# Landau–Zener sweep with fast classical noise: where do the two survival formulas come from?

An electron in a GaAs double dot is swept linearly through the anticrossing of its left and right states, while charge noise shakes either the detuning or the tunnel coupling. How do I get from the Schrödinger equation to Kayanuma's survival probability for strong dephasing, and to the Pokrovsky–Sinitsyn one for a noisy coupling? Why does the first contain no noise strength, and the second no correlation time?

---

## Answer

### Premises

Take the two-level Hamiltonian

$$H(t)=\tfrac12\,[\alpha t+\xi(t)]\,\sigma_z+[a+\eta(t)]\,\sigma_x ,\qquad \alpha>0,\quad a\ge 0 .$$

The diabatic states are the eigenstates of $\sigma_z$. Without noise their energy difference changes at the rate $\alpha$, and the minimum gap is $2a$. The noises $\xi$ (diagonal) and $\eta$ (transverse) are real classical random functions of zero mean, unaffected by the state of the system. We switch on one at a time.

The system starts in $\sigma_z=+1$ at $t\to-\infty$. The survival probability $P$ is the noise-averaged probability of finding it in the same diabatic state at $t\to+\infty$. Without noise it is given by the Landau–Zener formula,

$$P_{\rm LZ}=\exp\!\left(-\frac{2\pi a^2}{\hbar\alpha}\right). \tag{1}$$

### 1. Equations for one realization of the noise

Write the density matrix as $\rho=\tfrac12(1+x\sigma_x+y\sigma_y+z\sigma_z)$ and define

$$\beta=\frac{\alpha}{\hbar},\qquad \omega(t)=\beta t+\frac{\xi(t)}{\hbar},\qquad \Omega(t)=\frac{2[a+\eta(t)]}{\hbar}.$$

The equation $i\hbar\dot\rho=[H,\rho]$ gives $\dot x=-\omega y$, $\dot y=\omega x-\Omega z$ and $\dot z=\Omega y$. In terms of the coherence $m=x+iy$,

$$\dot m=i\omega m-i\Omega z,\qquad \dot z=\Omega\,\mathrm{Im}\,m . \tag{2}$$

Initially $m=0$ and $z=1$, so the first equation integrates to

$$m(t)=-i\int_{-\infty}^{t}\!ds\;\Omega(s)\,z(s)\,e^{i\Phi(t,s)},\qquad \Phi(t,s)=\int_s^t\omega(t')\,dt' . \tag{3}$$

Inserting this in the second gives

$$\dot z(t)=-\int_{-\infty}^{t}\!ds\;\Omega(t)\,\Omega(s)\cos\Phi(t,s)\;z(s). \tag{4}$$

Angle brackets denote the noise average. With $Z=\langle z\rangle$, the quantity we want is $P=\tfrac12[1+Z(\infty)]$.

### 2. Strong, fast diagonal noise

Set $\eta=0$, so that $\Omega=2a/\hbar$ is constant. Here "fast" means that $\xi$ is Gaussian white noise,

$$\langle\xi(t)\xi(t')\rangle=2\hbar^2\gamma\,\delta(t-t').$$

**Averaging.** In (3), $z(s)$ depends on the noise before $s$, and $\Phi(t,s)$ on the noise after $s$. For white noise these are independent, so the average factorizes. The random part of $\Phi$ is Gaussian with variance $2\gamma(t-s)$, which gives

$$\langle e^{i\Phi(t,s)}\rangle=e^{i\beta(t^2-s^2)/2}\,e^{-\gamma(t-s)} .$$

Differentiating the averaged form of (3), we find for $M=\langle m\rangle$

$$\dot M=(i\beta t-\gamma)M-i\Omega Z,\qquad \dot Z=\Omega\,\mathrm{Im}\,M . \tag{5}$$

Thus $\gamma$ is the dephasing rate.

**Scaling.** Put $u=\beta t/\gamma$ and $M=(\Omega/\gamma)\,w$, and let a prime denote $d/du$. Then (5) becomes

$$\kappa\,w'=-(1-iu)\,w-iZ,\qquad Z'=g\,\mathrm{Im}\,w,$$

$$\kappa=\frac{\alpha}{\hbar\gamma^2},\qquad g=\frac{4a^2}{\hbar\alpha}.$$

"Strong" means $\kappa\to0$ at fixed $g$. The two small parameters are $\kappa$ and $\kappa g$, so the premise is

$$\gamma\gg\sqrt{\alpha/\hbar},\qquad \gamma\gg 2a/\hbar .$$

**Eliminating the coherence.** The homogeneous solution for $w$ decays over an interval $\Delta u=\kappa$, so $w$ follows the slowly changing $Z$. Rewrite its equation as $w=-(iZ+\kappa w')/(1-iu)$ and iterate once:

$$w=-\frac{iZ}{1-iu}+\kappa\left[\frac{iZ'}{(1-iu)^2}-\frac{Z}{(1-iu)^3}\right]+O(\kappa^2).$$

The first term gives $Z'=-gZ/(1+u^2)$. Using this inside the bracket and taking the imaginary part,

$$\frac{Z'}{Z}=-\frac{g}{1+u^2}-\kappa g\,\frac{g(1-u^2)+3u-u^3}{(1+u^2)^3}+O(\kappa^2). \tag{6}$$

**Integrating over the sweep.** The terms odd in $u$ integrate to zero. The others need

$$\int_{-\infty}^{\infty}\frac{du}{1+u^2}=\pi,\qquad \int_{-\infty}^{\infty}\frac{1-u^2}{(1+u^2)^3}\,du=\frac{3\pi}{8}-\frac{\pi}{8}=\frac{\pi}{4}.$$

Through first order in $\kappa$, therefore,

$$\ln Z(\infty)=-\pi g\left(1+\frac{\kappa g}{4}\right)=-\frac{4\pi a^2}{\hbar\alpha}\left[1+\left(\frac{a}{\hbar\gamma}\right)^2\right]. \tag{7}$$

In the limit of strong dephasing this is Kayanuma's formula,

$$\boxed{P_{\rm K}=\frac12\left[1+\exp\!\left(-\frac{4\pi a^2}{\hbar\alpha}\right)\right]} \tag{8}$$

To see why $\gamma$ has dropped out, write the leading term of (6) in the original variables:

$$\dot Z=-\frac{4a^2}{\hbar^2}\,\frac{\gamma}{\gamma^2+\beta^2t^2}\,Z .$$

The height of this Lorentzian rate is proportional to $1/\gamma$ and its duration to $\gamma$, so its area does not depend on $\gamma$. If the detuning runs from $-E$ to $E$, the area is $2g\arctan(E/\hbar\gamma)$. The premise of an infinite sweep therefore stands for $E\gg\hbar\gamma$.

Comparing (8) with (1) gives $P_{\rm K}=\tfrac12(1+P_{\rm LZ}^2)$, and hence $P_{\rm K}-P_{\rm LZ}=\tfrac12(1-P_{\rm LZ})^2$. The two probabilities agree to first order in $a^2$. For $g\gg1$, $P_{\rm LZ}$ tends to $0$ while $P_{\rm K}$ tends to $1/2$.

### 3. Fast transverse noise

Now set $\xi=0$ and $\eta(t)=\eta_0 f(t/\tau_c)$. Let $f$ be a stationary process with unit variance and finite moments, whose statistics are unchanged by $f\to-f$. Let the statistical dependence between its values decay at least exponentially, on a scale of order one. Then $\tau_c$ is the memory time and $\eta_0^2=\langle\eta^2\rangle$.

Define the correlation function, taken to be continuous, and the two-sided spectrum:

$$C(\tau)=\langle\eta(t)\eta(t+\tau)\rangle,\qquad S(\nu)=\int_{-\infty}^{\infty}C(\tau)\,e^{i\nu\tau}\,d\tau .$$

Both are even functions, and Fourier inversion at $\tau=0$ gives

$$\int_{-\infty}^{\infty}S(\nu)\,d\nu=2\pi\eta_0^2 . \tag{9}$$

Here "fast" means $\tau_c\to0$ at fixed $a$, $\alpha$ and $\eta_0$, that is,

$$\beta\tau_c^2\ll1,\qquad a\tau_c/\hbar\ll1,\qquad \eta_0\tau_c/\hbar\ll1 . \tag{10}$$

**Without static coupling.** For $a=0$ the average of (4) contains $\langle\eta(t)\eta(s)z(s)\rangle$, and the phase is not random. Put $\tau=t-s$ and proceed in three steps.

1. For $\tau\gg\tau_c$, $\eta(t)$ is independent of $\eta(s)z(s)$ and the average vanishes. This restricts the integral to $\tau$ of order $\tau_c$.
2. By (2), $|\dot z|\le|\Omega|$, so within a memory time $z$ changes by no more than an amount of order $\eta_0\tau_c/\hbar$. We may thus replace $z(s)$ by its value several memory times earlier, which is independent of $\eta(t)\eta(s)$. To leading order the average is $C(\tau)Z(t)$.
3. The phase is $\Phi=\beta t\tau-\beta\tau^2/2$, and its second term vanishes in the limit (10).

Together these give

$$\dot Z=-\frac{4}{\hbar^2}\int_0^\infty C(\tau)\cos(\beta t\tau)\,d\tau\;Z=-\frac{2}{\hbar^2}\,S(\beta t)\,Z . \tag{11}$$

At each moment the populations relax through the spectral component at the instantaneous splitting. Since $S$ has a width of order $1/\tau_c$, the relaxation is spread over a time $t_N=\hbar/(\alpha\tau_c)$. An infinite sweep here stands for $E\gg\hbar/\tau_c$.

**With static coupling.** The noiseless problem has the time scales $\sqrt{\hbar/\alpha}$ and $a/\alpha$; call the larger one $t_0$. By (10), $t_0/t_N\to0$. Choose $t_1=\sqrt{t_0t_N}$, so that $t_0\ll t_1\ll t_N$, and cut the sweep into three stages.

*Before the crossing, $t<-t_1$.* The noiseless eigenstates differ from the diabatic states by a mixing angle no larger than $a/(\alpha t_1)\le t_0/t_1$. The rate of change of that angle, divided by the transition frequency, is no larger than $\hbar a/(\alpha^2t_1^3)\le(t_0/t_1)^3$. Both vanish in the limit, so $a$ drops out and (11) applies. Because $\beta t_1\tau_c=t_1/t_N\to0$, this stage covers half of the spectrum. By (9) it multiplies $Z$ by

$$D=\exp\!\left[-\frac{2}{\hbar\alpha}\int_{-\infty}^{0}S(\nu)\,d\nu\right]=\exp\!\left(-\frac{2\pi\eta_0^2}{\hbar\alpha}\right).$$

For $a=0$, the replacement $\eta\to-\eta$ in (2) sends $(m,z)$ to $(-m,z)$. The two noise histories are equally likely, so $\langle m\rangle=0$. The mean Bloch vector arrives at $-t_1$ as $(0,0,D)$.

*At the crossing, $|t|<t_1$.* In the interaction picture of the noiseless Hamiltonian, the noise turns the Bloch vector with angular velocity $2\eta/\hbar$ about a moving, nonrandom axis. To leading order the mean square of the accumulated angle is bounded by

$$\frac{4}{\hbar^2}\,2t_1\int_{-\infty}^{\infty}|C(\tau)|\,d\tau\;\sim\;\frac{\eta_0^2}{\hbar\alpha}\,\frac{t_1}{t_N}\;\to\;0 .$$

This stage is therefore the noiseless rotation. As $t_1\gg t_0$, it is the full Landau–Zener passage, which takes $(0,0,1)$ to a vector with $z=2P_{\rm LZ}-1$. By linearity, $Z(t_1)=D\,(2P_{\rm LZ}-1)$.

*After the crossing, $t>t_1$.* The static coupling drops out as in the first stage. The coherence created at the crossing adds a term $\Omega(t)\,\mathrm{Im}[m(t_1)e^{i\Phi(t,t_1)}]$ to (4), whose integral now starts at $t_1$. The average of this term vanishes once $t-t_1\gg\tau_c$, because $\eta(t)$ is then independent of $m(t_1)$. Its total contribution is at most of order $\eta_0\tau_c/\hbar\to0$. So (11) applies again, and the other half of the spectrum supplies a second factor $D$.

The three stages give $Z(\infty)=D^2(2P_{\rm LZ}-1)$, which is the Pokrovsky–Sinitsyn formula,

$$\boxed{P_{\rm PS}=\frac12\left[1+\exp\!\left(-\frac{4\pi\langle\eta^2\rangle}{\hbar\alpha}\right)\left(2P_{\rm LZ}-1\right)\right]} \tag{12}$$

A linear sweep spends equal time in equal frequency intervals, so the exponent measures the area under $S$. By (9) that area is fixed by the variance. Under the conditions (10), the result is thus independent of $\tau_c$ and of the shape of the spectrum. For $\eta_0=0$ it reduces to (1).

### 4. A model double dot

Model the GaAs double dot by one electron with two states, left and right, as the diabatic pair. Then $P$ is the probability that the electron stays in its initial dot. Charge noise on the detuning is $\xi$, and charge noise on the tunnel barrier is $\eta$. All the following parameters are assumed, and the results belong to this model.

Take $a$ = 1.0 μeV and $\alpha$ = 10 μeV/ns. The Landau–Zener exponent is then $2\pi a^2/\hbar\alpha$ = 0.955.

**Detuning noise.** Assume $\gamma$ = 30 ns⁻¹. The small parameters are $\kappa$ = 0.0169 and $\kappa g$ = 0.0103, and the relative correction to the exponent in (7) is 0.00256. The sweep is taken to extend far beyond $\hbar\gamma$ = 19.7 μeV.

**Barrier noise.** Assume instead $\eta_0$ = 0.50 μeV and $\tau_c$ = 5 ps. The three small parameters of (10) are, in order, 3.8 × 10⁻⁴, 0.0076 and 0.0038. The noise exponent is $4\pi\eta_0^2/\hbar\alpha$ = 0.477, and the sweep is taken to extend far beyond $\hbar/\tau_c$ = 132 μeV.

| Noise | Formula | Stays, $P$ | Transferred, $1-P$ |
|---|---|---|---|
| none | (1) | 0.385 | 0.615 |
| detuning | (8) | 0.574 | 0.426 |
| barrier | (12) | 0.429 | 0.571 |

Both noises reduce the charge transfer in this sweep. Barrier noise multiplies $2P-1$ by a positive factor, so the survival probability moves toward $1/2$ and remains below it. Strong detuning noise replaces $2P-1$ by $P_{\rm LZ}^2$, so the survival probability rises above $1/2$.

Both noisy survival probabilities tend to $1/2$ as the sweep slows, while the noiseless one falls to zero, as the plot of (1), (8) and (12) against $\alpha$ shows for $a$ = 1.0 μeV and $\eta_0$ = 0.50 μeV. With detuning noise $P$ stays above $1/2$ at every rate. With barrier noise it crosses the noiseless curve at $P=1/2$ and has a minimum at a slower sweep, where the charge transfer is largest.

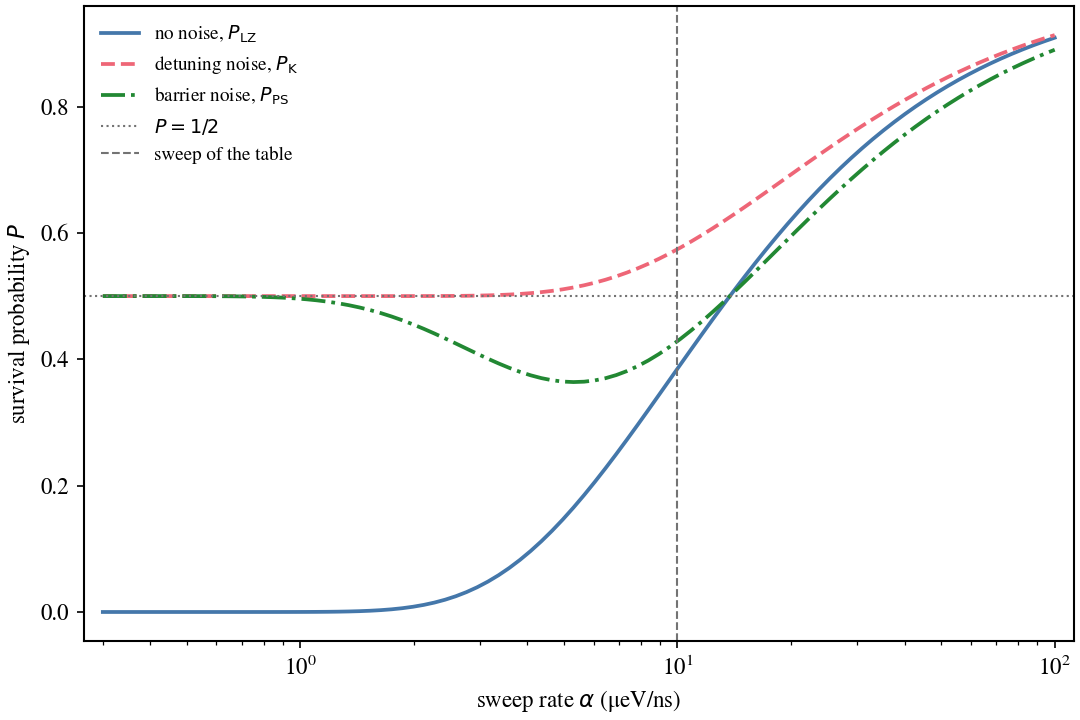

